# A light atom in a heavier chain: the localised mode

**Student:** I want to know what happens to the vibrations of a chain when one atom is replaced by a lighter one. Where do we start?

**Lecturer:** With the premises.

1. The chain is infinite, with sites $n = 0, \pm1, \pm2, \dots$ and spacing $a$. Atoms move along the chain.
2. Neighbours are joined by identical harmonic springs of constant $\beta$, and there are no other forces.
3. Every atom has mass $M$ except the one at $n=0$, which has mass $M'$. The springs next to it are unchanged.

I measure the defect by
$$\varepsilon = 1 - \frac{M'}{M},$$
so a light defect has $0<\varepsilon<1$ and a heavy one has $\varepsilon<0$. Write $M_n$ for the mass at site $n$, and let the displacement be the real part of $u_n e^{-i\omega t}$. Newton's law then gives
$$M_n\omega^2 u_n = \beta\,(2u_n - u_{n+1} - u_{n-1}). \tag{1}$$
A *localised mode* is a non-zero solution of (1) for which $\sum_n |u_n|^2$ is finite.

**Student:** And the band is that of the chain without the defect?

**Lecturer:** Yes. Put $M_n=M$ everywhere and $u_n=e^{ikna}$ with real $k$. Equation (1) becomes
$$M\omega^2 = 2\beta(1-\cos ka) = 4\beta\sin^2\frac{ka}{2}.$$
The frequencies fill the interval from 0 to $\omega_{\max}$, where
$$\omega_{\max}^2 = \frac{4\beta}{M}. \tag{2}$$

## A tempting shortcut

**Student:** Why not hold the neighbours still? The light atom sits between two springs, so $\omega^2 = 2\beta/M'$, and we are done.

**Lecturer:** Compare that with the band. By (2),
$$\frac{2\beta}{M'} = \frac{\omega_{\max}^2}{2(1-\varepsilon)},$$
which exceeds $\omega_{\max}^2$ when $\varepsilon>1/2$. What would you conclude for a defect with $\varepsilon = 1/4$?

**Student:** That its frequency is inside the band, so it should have no localised mode. Is that wrong?

**Lecturer:** It is, and the derivation will show why: the neighbours are not at rest. We have to solve (1) at every site.

## Which frequencies are possible?

**Student:** Could $\omega^2$ be negative, or even complex?

**Lecturer:** Not for a localised mode. Multiply (1) by $u_n^*$ and sum over $n$. The sums converge because $\sum|u_n|^2$ is finite, so we may shift the summation index, and the right-hand side becomes a sum of squares:
$$\omega^2\sum_n M_n|u_n|^2 = \beta\sum_n |u_{n+1}-u_n|^2. \tag{3}$$
Hence $\omega^2$ is real and not negative. It cannot be zero either, since then all $u_n$ would be equal, and a non-zero constant has an infinite sum of squares. So $\omega^2>0$.

**Student:** That leaves frequencies in the band and above it.

**Lecturer:** Take the right half of the chain first. For $n\ge1$ the mass is $M$, and (1) with (2) reads
$$u_{n+1}+u_{n-1} = \left(2-\frac{4\omega^2}{\omega_{\max}^2}\right)u_n. \tag{4}$$
The trial form $u_n=z^n$ solves this if
$$z+\frac1z = 2-\frac{4\omega^2}{\omega_{\max}^2}. \tag{5}$$
The two roots have product 1. There are three cases.

**Inside the band, $0<\omega<\omega_{\max}$.** The right side of (5) lies strictly between $-2$ and $2$, so the roots are $e^{i\theta}$ and $e^{-i\theta}$ with $0<\theta<\pi$. The general solution is $u_n = Ae^{i\theta n}+Be^{-i\theta n}$.

**Student:** Could the two waves not cancel far away?

**Lecturer:** Combine two successive displacements:
$$u_{n+1}-e^{-i\theta}u_n = A\,e^{i\theta n}\left(e^{i\theta}-e^{-i\theta}\right).$$
If $u_n\to0$, the left side tends to zero, while the right side has constant modulus. So $A=0$. Exchanging $\theta$ and $-\theta$ gives $B=0$. The right half is then at rest, including site 0, because (4) at $n=1$ involves $u_0$. The left half obeys the same recursion in $|n|$, so it is at rest too. There is no localised mode here.

**At the band top, $\omega=\omega_{\max}$.** Now $z=-1$ is a double root and $u_n=(-1)^n(A+Bn)$. This tends to zero only if $A=B=0$, so again there is no localised mode.

**Above the band, $\omega>\omega_{\max}$.** The right side of (5) is below $-2$. Both roots are real and negative, and we can call them $-q$ and $-1/q$ with $0<q<1$. The second one grows with $n$, so its coefficient must vanish. What remains is
$$u_n = u_0\,(-q)^{|n|}, \tag{6}$$
on the right and, by the same argument, on the left.

**Student:** You have made the mode even. What about an odd one, with the defect at rest and the two sides moving oppositely?

**Lecturer:** Equation (6) excludes it. Each half is fixed by $u_0$, so $u_0=0$ would put the whole chain at rest. A localised mode must therefore have $u_0\neq0$, and it is even.

## The defect chooses the frequency

**Student:** So far the mass $M'$ has done nothing.

**Lecturer:** Correct: we have used the sites with $n\ne0$. Putting $z=-q$ into (5) gives their condition,
$$\frac{4\omega^2}{\omega_{\max}^2} = 2+q+\frac1q = \frac{(1+q)^2}{q}. \tag{7}$$
One equation remains, that of site 0. Since $u_1=u_{-1}=-q\,u_0$, equation (1) gives
$$M'\omega^2u_0 = \beta(2+2q)u_0.$$
Divide by $u_0$, and use $\beta=M\omega_{\max}^2/4$ and $M'=(1-\varepsilon)M$:
$$\frac{\omega^2}{\omega_{\max}^2} = \frac{1+q}{2(1-\varepsilon)}. \tag{8}$$

**Student:** There is my shortcut, with an extra factor $1+q$.

**Lecturer:** That factor is the motion of the neighbours. They move against the defect, so each spring is stretched by $(1+q)|u_0|$ instead of $|u_0|$, and the restoring force is larger. Now eliminate the frequency between (7) and (8):
$$\frac{(1+q)^2}{4q}=\frac{1+q}{2(1-\varepsilon)}.$$
Since $1+q>0$, we may divide by it and clear the denominators:
$$(1+q)(1-\varepsilon)=2q \quad\Longrightarrow\quad 1-\varepsilon = q\,(1+\varepsilon).$$
For $0<\varepsilon<1$ this has the single solution
$$q=\frac{1-\varepsilon}{1+\varepsilon}, \tag{9}$$
and it satisfies $0<q<1$, as required.

**Student:** And the frequency?

**Lecturer:** From (9), $1+q = 2/(1+\varepsilon)$. Put this into (8):
$$\frac{\omega_{\rm loc}^2}{\omega_{\max}^2}=\frac{1}{(1-\varepsilon)(1+\varepsilon)}.$$
So a light mass defect has one localised mode, with
$$\boxed{\;\omega_{\rm loc}=\frac{\omega_{\max}}{\sqrt{1-\varepsilon^2}},\qquad u_n=u_0(-1)^n\left(\frac{1-\varepsilon}{1+\varepsilon}\right)^{|n|},\qquad 0<\varepsilon<1.\;} \tag{10}$$

**Student:** Then my defect with $\varepsilon=1/4$ does have a localised mode.

**Lecturer:** Yes, and so does any lighter-than-host atom under our premises, however small the mass difference. As $\varepsilon\to0$ from above, $\omega_{\rm loc}\to\omega_{\max}$ and $q\to1$. The mode emerges from the top of the band, and its pattern spreads over more and more atoms as the mass difference shrinks.

## What about a heavy atom?

**Student:** Your frequency formula contains $\varepsilon^2$. Replace $\varepsilon$ by $-\varepsilon$ and nothing changes. Shouldn't a heavy atom have the same localised frequency?

**Lecturer:** The frequency formula is half of the solution. Look at the amplitude. For $-1<\varepsilon<0$, equation (9) gives $q>1$, so the displacements would grow away from the defect. For $\varepsilon=-1$ the condition $1-\varepsilon=q(1+\varepsilon)$ reads $2=0$. For $\varepsilon<-1$ it makes $q$ negative. In none of these cases is $0<q<1$.

**Student:** I would trust that more if it did not hang on the sign of one expression.

**Lecturer:** Then return to (3), which never mentioned $q$. For any two numbers, $|u_{n+1}-u_n|^2\le 2|u_{n+1}|^2+2|u_n|^2$. Summing over $n$,
$$\omega^2\sum_nM_n|u_n|^2\le 4\beta\sum_n|u_n|^2.$$
If the defect is heavy, every mass satisfies $M_n\ge M$, so the left side is at least $\omega^2M\sum_n|u_n|^2$. Therefore $\omega^2\le4\beta/M=\omega_{\max}^2$. We have already shown that no localised mode exists at or below $\omega_{\max}$. A heavy defect has none.

**Student:** Could it not drop out of the bottom of the band instead?

**Lecturer:** The band starts at $\omega=0$, and (3) requires $\omega^2>0$. There is no room below.

## Two bounds and an energy

**Student:** Can I rescue my shortcut as an estimate?

**Lecturer:** As a lower bound. Rewrite (10) with $\omega_{\max}^2=4\beta/M$ and $M'=(1-\varepsilon)M$:
$$\omega_{\rm loc}^2=\frac{4\beta}{M'(1+\varepsilon)}.$$
Because $1<1+\varepsilon<2$,
$$\frac{2\beta}{M'}<\omega_{\rm loc}^2<\frac{4\beta}{M'}. \tag{11}$$
The lower bound is the light atom between fixed neighbours. The upper bound is the squared band top of a chain made entirely of atoms of mass $M'$ with the same springs.

The localised mode rises from the band top as soon as $\varepsilon>0$, while your fixed-neighbour estimate lies inside the band until $\varepsilon=1/2$ and then draws closer to the exact result. The curves show $\omega_{\rm loc}$ and the square roots of the two bounds in (11), all divided by $\omega_{\max}$, as the defect is made lighter with $M$ and $\beta$ held fixed.

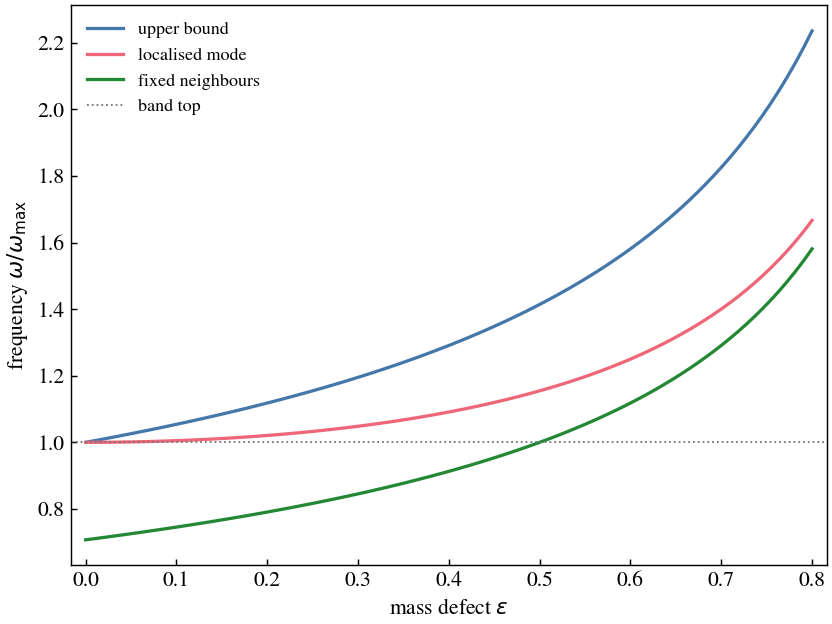

**Student:** How much of the vibration belongs to the defect itself?

**Lecturer:** Take $u_0$ real. All atoms then pass through equilibrium together, and the kinetic energy of atom $n$ is proportional to $M_nu_n^2$. The defect's share is
$$f_0=\frac{M'}{M'+2M\sum_{n=1}^{\infty}q^{2n}}.$$
The geometric series gives
$$\sum_{n=1}^{\infty}q^{2n}=\frac{q^2}{1-q^2}=\frac{(1-\varepsilon)^2}{(1+\varepsilon)^2-(1-\varepsilon)^2}=\frac{(1-\varepsilon)^2}{4\varepsilon}.$$
With $M'=(1-\varepsilon)M$ we find
$$f_0=\frac{1}{1+\dfrac{1-\varepsilon}{2\varepsilon}}=\frac{2\varepsilon}{1+\varepsilon}. \tag{12}$$
The share tends to 0 as $\varepsilon\to0$ and to 1 as $\varepsilon\to1$.

## A silicon atom in a germanium chain

**Student:** Let us put numbers in. Silicon in germanium?

**Lecturer:** The masses are $M=$ 72.63 amu for Ge and $M'=$ 28.085 amu for Si. Hence
$$\varepsilon = 1-\frac{M'}{M} = 0.613, \qquad q=\frac{1-\varepsilon}{1+\varepsilon}=0.240.$$

**Student:** And $\omega_{\max}$? A crystal of germanium is not a chain with one spring constant.

**Lecturer:** So we must state how the model is calibrated. I quote frequencies as wavenumbers, $\tilde\nu=\omega/(2\pi c)$. I assume that the top of the chain's band equals the compiled transverse optical wavenumber of bulk Ge, 300.9 cm$^{-1}$ at 300 K (Ioffe Institute). By (2), this fixes the spring constant of the model:
$$\beta=\frac{M\omega_{\max}^2}{4}=96.9\ \text{N/m}.$$
I also keep this $\beta$ for the two Si–Ge springs, as premise 3 demands. The localised mode is then at
$$\tilde\nu_{\rm loc}=\frac{\tilde\nu_{\max}}{\sqrt{1-\varepsilon^2}}=381\ \text{cm}^{-1},$$
a factor 1.27 above the band top.

**Student:** My fixed-neighbour estimate?

**Lecturer:** It gives 342 cm$^{-1}$. The upper bound in (11) is 484 cm$^{-1}$, so the result lies between the two. The displacements relative to the Si atom are:

| Distance from Si, $\lvert n\rvert$ | $u_n/u_0$ |
|---|---|
| 0 | 1 |
| 1 | −0.240 |
| 2 | 0.0574 |
| 3 | −0.0138 |

**Student:** And the energy?

**Lecturer:** By (12), the Si atom carries 76.0 percent of the kinetic energy.

**Student:** If someone disputes the calibration, what survives?

**Lecturer:** The ratio $\omega_{\rm loc}/\omega_{\max}$, the displacement pattern and the energy share. Within the premises they depend on the two masses alone. The wavenumber in cm$^{-1}$ scales with the assumed band top, and it is a result for this chain, not for a germanium crystal. Now swap the atoms: what does a Ge atom do in a Si chain with equal springs?

**Student:** It is heavier than its host, so $\varepsilon<0$, and it has no localised mode.